The Nakajima–Zwanzig equation and its Born kernel

Problem

A system (label S) is coupled to a bath (label B). Their joint density operator is ρ(t), and the reduced density operator is ρ_S = Tr_B ρ.

(a) For a projector P, derive an equation of motion for Pρ from which the rest of ρ(t) has been eliminated.
(b) Turn it into an equation for ρ_S.
(c) Find the memory kernel to lowest order in the coupling.
(d) Apply the result to a two-level atom in a lossy cavity, and compare it with the kernel to all orders.
(e) Evaluate the decay of the atom for one set of parameters.

Premises and conventions

1. The total Hamiltonian H does not depend on time. In the Schrödinger picture

dρ/dt = Lρ,  LX = −(i/ħ)[H, X].  (1)

Maps such as L act on everything to their right. The state spaces are finite-dimensional, so exponentials of maps are convergent power series. A continuum of bath modes is taken as a limit afterwards.

2. P is a linear, time-independent map with P² = P, and Q = 1 − P. Hence Q² = Q and PQ = QP = 0.

Part (a) uses these two premises. From part (b) on, three more are added.

3. H = H_S + H_B + H_I, with H_I = Σ_α A_α ⊗ B_α. The A_α are Hermitian system operators and the B_α are Hermitian bath operators. Correspondingly L = L_S + L_B + L_I, and L₀ = L_S + L_B.

4. PX = (Tr_B X) ⊗ ρ_B, where ρ_B is a fixed density operator of the bath. Its unit trace gives P² = P. It is stationary, [H_B, ρ_B] = 0, and the coupling operators have zero mean, ⟨B_α⟩ = Tr(B_α ρ_B) = 0.

5. The initial state is the product ρ(0) = ρ_S(0) ⊗ ρ_B.

Solution

(a) The projected equation

Step 1. Split the equation of motion. Since P and Q do not depend on time, they commute with d/dt. Apply each to (1) and insert 1 = P + Q in front of ρ:

d(Pρ)/dt = PLPρ + PLQρ,  (2)

d(Qρ)/dt = QLPρ + QLQρ.  (3)

Step 2. Solve for Qρ. Equation (3) is a linear equation for Qρ with generator QL and source QLPρ. The integrating factor exp(−QLt) gives

d/dt (exp(−QLt) Qρ(t)) = exp(−QLt) QLPρ(t).

Integrate over t′ from 0 to t, multiply from the left by exp(QLt), and substitute s = t − t′:

Qρ(t) = exp(QLt) Qρ(0) + ∫₀ᵗ exp(QLs) QLPρ(t − s) ds.  (4)

Step 3. Insert (4) into the last term of (2):

d(Pρ)/dt = PLPρ(t) + ∫₀ᵗ PL exp(QLs) QLPρ(t − s) ds + PL exp(QLt) Qρ(0).  (5)

This is the Nakajima–Zwanzig equation. No term was dropped in Steps 1 to 3, so it is exact under premises 1 and 2. The first term contains the present value of Pρ, the second its earlier values, and the third the initial value of the eliminated part.

(b) The equation for the reduced density operator

Step 4. Establish how P combines with the three parts of L.

L_S acts on the system alone, so it commutes with the bath trace and with attaching ρ_B. Thus PL_S = L_S P.

The partial trace is cyclic for operators that act on the bath alone, so Tr_B [H_B, X] = 0 and PL_B = 0. The stationarity of ρ_B gives L_B P = 0. Therefore L₀ commutes with P and with Q.

For any system operator X,

Tr_B [H_I, X ⊗ ρ_B] = Σ_α ⟨B_α⟩ [A_α, X] = 0,

so PL_I P = 0. These relations, with PQ = QP = 0, give

PLP = L_S P,  QLP = L_I P,  PLQ = PL_I.  (6)

Step 5. Simplify the memory term. Every term in the power series of exp(QLs)Q begins with Q, so a further Q may be inserted at its left. With (6),

PL exp(QLs) QLP = PLQ exp(QLs) QLP = PL_I exp(QLs) L_I P.  (7)

Step 6. Take the bath trace. Premise 5 says Pρ(0) = ρ(0), so Qρ(0) = 0 and the last term of (5) vanishes. Use Pρ = ρ_S ⊗ ρ_B and Tr_B PX = Tr_B X in the remaining terms:

dρ_S/dt = −(i/ħ)[H_S, ρ_S(t)] + ∫₀ᵗ K(s) ρ_S(t − s) ds,  (8)

K(s)X = Tr_B (L_I exp(QLs) L_I (X ⊗ ρ_B)).  (9)

Equations (8) and (9) hold at any coupling strength under premises 1 to 5.

(c) The Born kernel

Step 7. Expand in the coupling. Differentiate exp(QL₀(s − u)) exp(QLu) with respect to u and integrate from 0 to s. The result is

exp(QLs) = exp(QL₀s) + ∫₀ˢ exp(QL₀(s − u)) QL_I exp(QLu) du.

Equation (9) already has two factors L_I, and the integral brings a third. At fixed s, therefore, K = K₂ + O(H_I³), where the second-order kernel K₂ is (9) with exp(QL₀s) in place of exp(QLs).

This exponential acts on an operator of the form L_I PX, which equals QL_I PX by Step 4. Since Q commutes with L₀, we have (QL₀)ⁿQ = L₀ⁿQ, and the Q in the exponent can be omitted:

K₂(s)X = Tr_B (L_I exp(L₀s) L_I (X ⊗ ρ_B)).  (10)

Step 8. Evaluate (10) from right to left. The first commutator is

L_I (X ⊗ ρ_B) = −(i/ħ) Σ_β (A_β X ⊗ B_β ρ_B − X A_β ⊗ ρ_B B_β).

Define the free propagators U(s) = exp(−iH_S s/ħ) and V(s) = exp(−iH_B s/ħ). For a product M ⊗ N,

exp(L₀s)(M ⊗ N) = UMU† ⊗ VNV†.

The second commutator and the bath trace follow from cyclicity:

Tr_B [A_α ⊗ B_α, M ⊗ N] = Tr(B_α N) [A_α, M].

With B_α(s) = V†(s) B_α V(s), the two bath traces that occur are

Tr(B_α V B_β ρ_B V†) = Tr(B_α(s) B_β ρ_B) ≡ C_αβ(s),

Tr(B_α V ρ_B B_β V†) = Tr(ρ_B B_β B_α(s)) = C_αβ*(s).

The last equality holds because ρ_B B_β B_α(s) is the adjoint of B_α(s) B_β ρ_B. The two factors −i/ħ multiply to −1/ħ², so

K₂(s)X = −ħ⁻² Σ_αβ [A_α, U(s)(C_αβ(s) A_β X − C_αβ*(s) X A_β)U†(s)].  (11)

For a single product H_I = A ⊗ B, with C(s) = Tr(B(s) B ρ_B), this is

K₂(s)X = −ħ⁻² [A, U(s)(C(s) A X − C*(s) X A)U†(s)].  (12)

Equations (11) and (12) give the Born kernel. The Born equation is (8) with K replaced by K₂; it retains the delayed argument ρ_S(t − s).

Step 9. Check trace and Hermiticity. The kernel is a sum of commutators and has zero trace, so Tr ρ_S is conserved. For Hermitian X the operator C A X − C* X A is anti-Hermitian, and it stays so under U. Its commutator with a Hermitian operator is Hermitian. The same holds for each term of (11), so the Born equation keeps ρ_S Hermitian.

(d) Two-level atom in a lossy cavity

Step 10. Define the model. The atom has an upper state |1⟩ and a lower state |0⟩, with σ₊ = |1⟩⟨0| and σ₋ = |0⟩⟨1|. The cavity and its losses are represented by modes with annihilation operators a_j, frequencies ω_j and real couplings g_j. The interaction is taken in rotating-wave form:

H_S = ħω₀|1⟩⟨1|,  H_B = Σ_j ħω_j a_j†a_j,

H_I = σ₊ ⊗ b + σ₋ ⊗ b†,  b = ħ Σ_j g_j a_j.

The bath starts in the vacuum |vac⟩, which is stationary and gives ⟨b⟩ = 0, as premise 4 requires. H conserves the number of excitations, so the bath can be restricted to the vacuum and the one-photon states. For finitely many modes this space is finite-dimensional.

Of the four vacuum correlations of b and b†, three vanish, and the fourth is

⟨b(s) b†⟩ = ħ² f(s),  f(s) = Σ_j g_j² exp(−iω_j s).

In the continuum limit, let the weights g_j² form a Lorentzian of total weight g² and half-width λ > 0, centred on ω₀ and extending over the whole real frequency axis. For s ≥ 0, close the contour in the lower half-plane around the pole ω = ω₀ − iλ:

f(s) = (g²λ/π) ∫ exp(−iωs) dω/((ω − ω₀)² + λ²) = g² exp(−iω₀s − λs).  (13)

The memory time of the bath is thus 1/λ.

Step 11. Apply the Born kernel. With σ₊ = (σ_x + iσ_y)/2 and σ₋ = (σ_x − iσ_y)/2, the interaction has the form of premise 3 with

A₁ = σ_x,  B₁ = (b + b†)/2,  A₂ = σ_y,  B₂ = i(b − b†)/2.

The correlations are C₁₁ = C₂₂ = ħ²f/4 and C₂₁ = −C₁₂ = iħ²f/4. The four terms of (11) combine to

K₂(s)X = −f(s)[σ₊, Uσ₋XU†] + f*(s)[σ₋, UXσ₊U†].  (14)

Take the element between ⟨1| and |1⟩. Since σ₊|1⟩ = 0 and ⟨1|σ₋ = 0, one half of each commutator drops out. With U|0⟩ = |0⟩ and U|1⟩ = exp(−iω₀s)|1⟩, the rest is

⟨1|K₂(s)X|1⟩ = −2 Re(f(s) exp(iω₀s)) ⟨1|X|1⟩.

The term [H_S, ρ_S] has no diagonal elements. The upper-state population p = ⟨1|ρ_S|1⟩, written p₂ in the Born approximation, therefore obeys a closed equation with an exponential kernel:

dp₂/dt = −∫₀ᵗ k₂(s) p₂(t − s) ds,  k₂(s) = 2g² exp(−λs).  (15)

Step 12. Solve it for an initially excited atom. Write the integral over t′ = t − s and differentiate once. With dots for time derivatives,

p̈₂ + λṗ₂ + 2g²p₂ = 0,  p₂(0) = 1,  ṗ₂(0) = 0.

The characteristic roots are (−λ ± D₂)/2, with D₂ = √(λ² − 8g²). The initial conditions select

p₂(t) = exp(−λt/2) (cosh(D₂t/2) + (λ/D₂) sinh(D₂t/2)).  (16)

The case D₂ = 0 is understood as a limit. For 8g² ≤ λ² this function is positive. For 8g² > λ² put D₂ = iν with ν > 0; then p₂(2π/ν) = −exp(−πλ/ν), which is negative. The Born equation therefore need not preserve the positivity of ρ_S.

Step 13. Solve the same model without expansion. Let |0, j⟩ denote the lower atomic state with one photon in mode j. The state that starts as |1, vac⟩ is

|ψ(t)⟩ = c(t) exp(−iω₀t)|1, vac⟩ + Σ_j c_j(t) exp(−iω_j t)|0, j⟩.

The Schrödinger equation gives

ċ = −i Σ_j g_j exp(i(ω₀ − ω_j)t) c_j,  ċ_j = −i g_j exp(−i(ω₀ − ω_j)t) c.

Integrate the second equation with c_j(0) = 0, insert it into the first, and use (13):

ċ = −g² ∫₀ᵗ exp(−λs) c(t − s) ds.  (17)

This is (15) with g² in place of 2g². Hence c is real, it obeys c̈ + λċ + g²c = 0, and the population is

p(t) = c² = exp(−λt) (cosh(Dt/2) + (λ/D) sinh(Dt/2))²,  D = √(λ² − 4g²).  (18)

Step 14. Extract the full kernel. Put v = cċ and w = ċ², both zero at t = 0. The equation for c gives

ṗ = 2v,  v̇ = w − λv − g²p,  ẇ = −2λw − 2g²v.

Denote Laplace transforms by a tilde, p̃(z) = ∫₀^∞ exp(−zt) p(t) dt. The third equation gives w̃ = −2g²ṽ/(z + 2λ). The second then gives (z + λ + 2g²/(z + 2λ))ṽ = −g²p̃, and the first becomes

z p̃ − p(0) = −k̃(z) p̃,  k̃(z) = 2g²/(z + λ + 2g²/(z + 2λ)).  (19)

The state |0, vac⟩ is stationary and contributes nothing to p. Thus p(t) = c(t)² p(0) for any initial atomic state, and (19) holds with the same k̃. A product of transforms is the transform of a convolution, so k(s) is the population kernel of (8) to all orders in g.

Expansion of (19) in g gives

k̃(z) = 2g²/(z + λ) − 4g⁴/((z + λ)²(z + 2λ)) + O(g⁶),

and inversion term by term gives

k(s) = 2g² exp(−λs) (1 − 2(g/λ)²(λs − 1 + exp(−λs)) + O(g⁴)).  (20)

The leading term is the kernel k₂ of (15), which confirms the Born kernel by an independent route. At fixed λs, the relative correction is of order (g/λ)².

Step 15. Compare the mean decay times. The characteristic roots in Steps 12 and 13 have negative real parts, so τ = ∫₀^∞ p(t) dt converges, as does the corresponding integral τ₂ of p₂. For p(0) = 1, equation (19) gives τ = p̃(0) = 1/k̃(0). In the same way τ₂ = 1/k̃₂(0), with k̃₂(z) = 2g²/(z + λ). Hence

τ₂ = λ/(2g²),  τ = τ₂ (1 + g²/λ²) = τ₂ + 1/(2λ).  (21)

(e) Numerical illustration

For a model cavity take the assumed values g = 0.025 ns⁻¹ and λ = 0.1 ns⁻¹. The frequency ω₀ has dropped out of the populations and needs no value.

The memory time is 1/λ = 10 ns, and g/λ = 0.250. The condition 8g² < λ² is met, so p₂ stays positive. The two rates in (16) and (18) are D₂ = 0.0707 ns⁻¹ and D = 0.0866 ns⁻¹. The upper-state populations are:

t = 20 ns:  Born p₂ = 0.863,  all orders p = 0.865
t = 50 ns:  Born p₂ = 0.578,  all orders p = 0.593
t = 100 ns:  Born p₂ = 0.279,  all orders p = 0.304
t = 200 ns:  Born p₂ = 0.065,  all orders p = 0.080

At each of these times the Born population is the smaller one. By (21), the mean decay time of the model is τ₂ = 80 ns with the Born kernel and τ = 85 ns with the full kernel. The full value exceeds the Born value by half the memory time, 5 ns, which is the fraction g²/λ² = 6.25 % of τ₂.

The upper-state population is plotted against time from the Born result (16) and the full result (18), at fixed λ = 0.1 ns⁻¹, for the coupling g = λ/4 used above and for the stronger coupling g = λ. At the weaker coupling the two curves stay close together. At g = λ, where 8g² > λ², the Born population swings down to -0.305 at t = 23.7 ns, whereas the full population p = c² touches zero but never becomes negative.

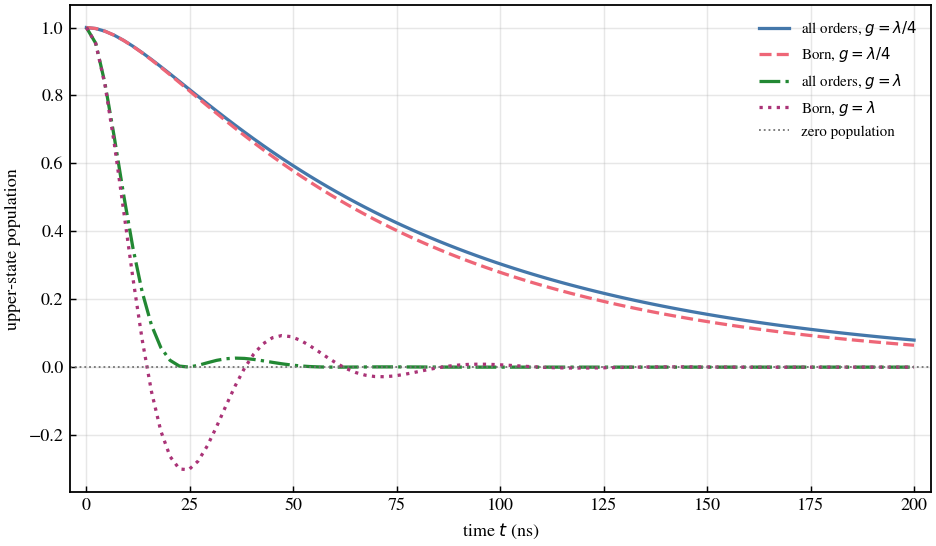

